## Axial density gradient of a travelling surface-wave column

**Result.** Let $n(z)>0$ be the cross-section-averaged electron density and $\alpha(n)>0$ the local attenuation coefficient of the wave amplitude. Then

$$\frac{dn}{dz}=-\frac{2\alpha n}{1-\dfrac{n}{\alpha}\dfrac{d\alpha}{dn}},$$

and the density decreases away from the launcher if and only if $d\alpha/dn<\alpha/n$.

**Premises.** The column is steady. One wave travels towards $+z$ without reflection and carries the power $P(z)>0$. The power absorbed per length is $\theta n$ with constant $\theta>0$. The attenuation varies along $z$ through $n$ alone. Since power goes as amplitude squared,

$$\frac{dP}{dz}=-2\alpha(n)P=-\theta n .$$

The index 0 marks values at the launcher, $z=0$.

### Wrong attempt

*This derivation is wrong.* The second equality gives $P=\theta n/(2\alpha)$. Differentiate it with $\alpha=\alpha_0$ held constant:

$$\frac{dP}{dz}=\frac{\theta}{2\alpha_0}\frac{dn}{dz}.$$

Setting this equal to $-\theta n$ yields $dn/dz=-2\alpha_0 n$, hence $n=n_0e^{-2\alpha_0z}$.

### Symptom

In this attempt $P=P_0n/n_0$ with $P_0=\theta n_0/(2\alpha_0)$. The wave with its actual attenuation would then lose, per length,

$$2\alpha(n)P=\theta n\,\frac{\alpha(n)}{\alpha_0}.$$

The electrons absorb $\theta n$. The two differ wherever $\alpha(n)\neq\alpha_0$, so the local power balance is violated.

### Faulty line

The fault is the derivative of $P$: it omits the change of $\alpha$ with $n$ along the column.

### Mended derivation

The quotient and chain rules give

$$\frac{dP}{dz}=\frac{\theta}{2\alpha}\left(1-\frac{n}{\alpha}\frac{d\alpha}{dn}\right)\frac{dn}{dz}=-\theta n .$$

Solving for $dn/dz$ gives the stated result. Its numerator $2\alpha n$ is positive, so $dn/dz<0$ requires a positive bracket, which is $d\alpha/dn<\alpha/n$.

### Size of the error

Take a model of a nitrogen column at 915 MHz in a quartz tube of radius $R=$ 13 mm, with the assumed law

$$\alpha(n)=\alpha_0\frac{n_0-n_r}{n-n_r},\qquad n_r=(1+\varepsilon_g)\frac{\varepsilon_0m_e\omega^2}{e^2},\qquad n>n_r .$$

At $n_r$ the collisionless plasma permittivity equals $-\varepsilon_g$, the electrostatic resonance condition of a plane plasma–wall boundary. Assumed values are $\varepsilon_g=$ 4 for the wall, $\alpha_0R=$ 0.02 and $n_0=$ 3 × 10¹¹ cm⁻³. They give $n_r=$ 5.19 × 10¹⁰ cm⁻³.

The law has $d\alpha/dn<0$, so the density decreases. Inserting it in the result gives

$$\frac{dn}{dz}=-\frac{2\alpha_0(n_0-n_r)\,n}{2n-n_r},$$

$$2(n_0-n)-n_r\ln\frac{n_0}{n}=2\alpha_0(n_0-n_r)z .$$

The column reaches $n_r$ at

$$L=\frac{1}{\alpha_0}\left[1-\frac{n_r\ln(n_0/n_r)}{2(n_0-n_r)}\right].$$

There $P=\theta n/(2\alpha)$ tends to zero: all launched power has been absorbed.

| Quantity | Exponential (wrong) | Mended |
|---|---|---|
| $-dn/dz$ at launcher, cm⁻⁴ | 9.23 × 10⁹ | 4.18 × 10⁹ |
| $n$ at $z=L/2$, cm⁻³ | 1.33 × 10¹¹ | 1.86 × 10¹¹ |
| Distance to $n_r$, cm | 57.0 | 53.1 |

In this model the slip makes the launcher gradient too steep by a factor 2.21 and the density at $L/2$ too low by 28.9 %. At that point the exponential profile demands a wave loss 3.07 times the electron absorption.

How does the omitted change of $\alpha$ alter the shape of the density profile? The plot shows $n(z)$ from both derivations for the model column at 915 MHz, with $R=$ 13 mm, $\varepsilon_g=$ 4, $\alpha_0R=$ 0.02 and $n_0=$ 3 × 10¹¹ cm⁻³. The mended profile falls almost linearly at first and steepens towards $n_r$, whereas the exponential flattens steadily, lies below it over most of the column and crosses it shortly before the end.

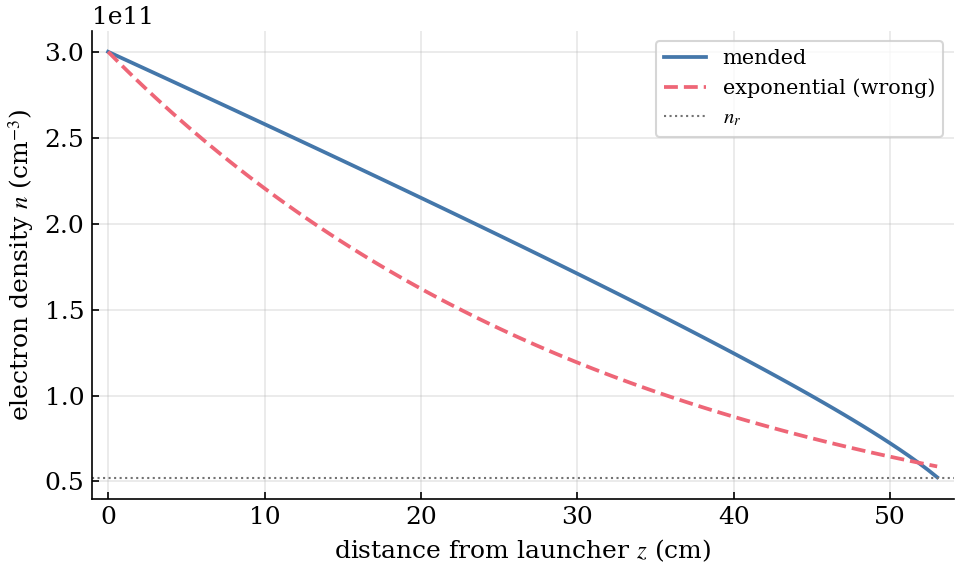

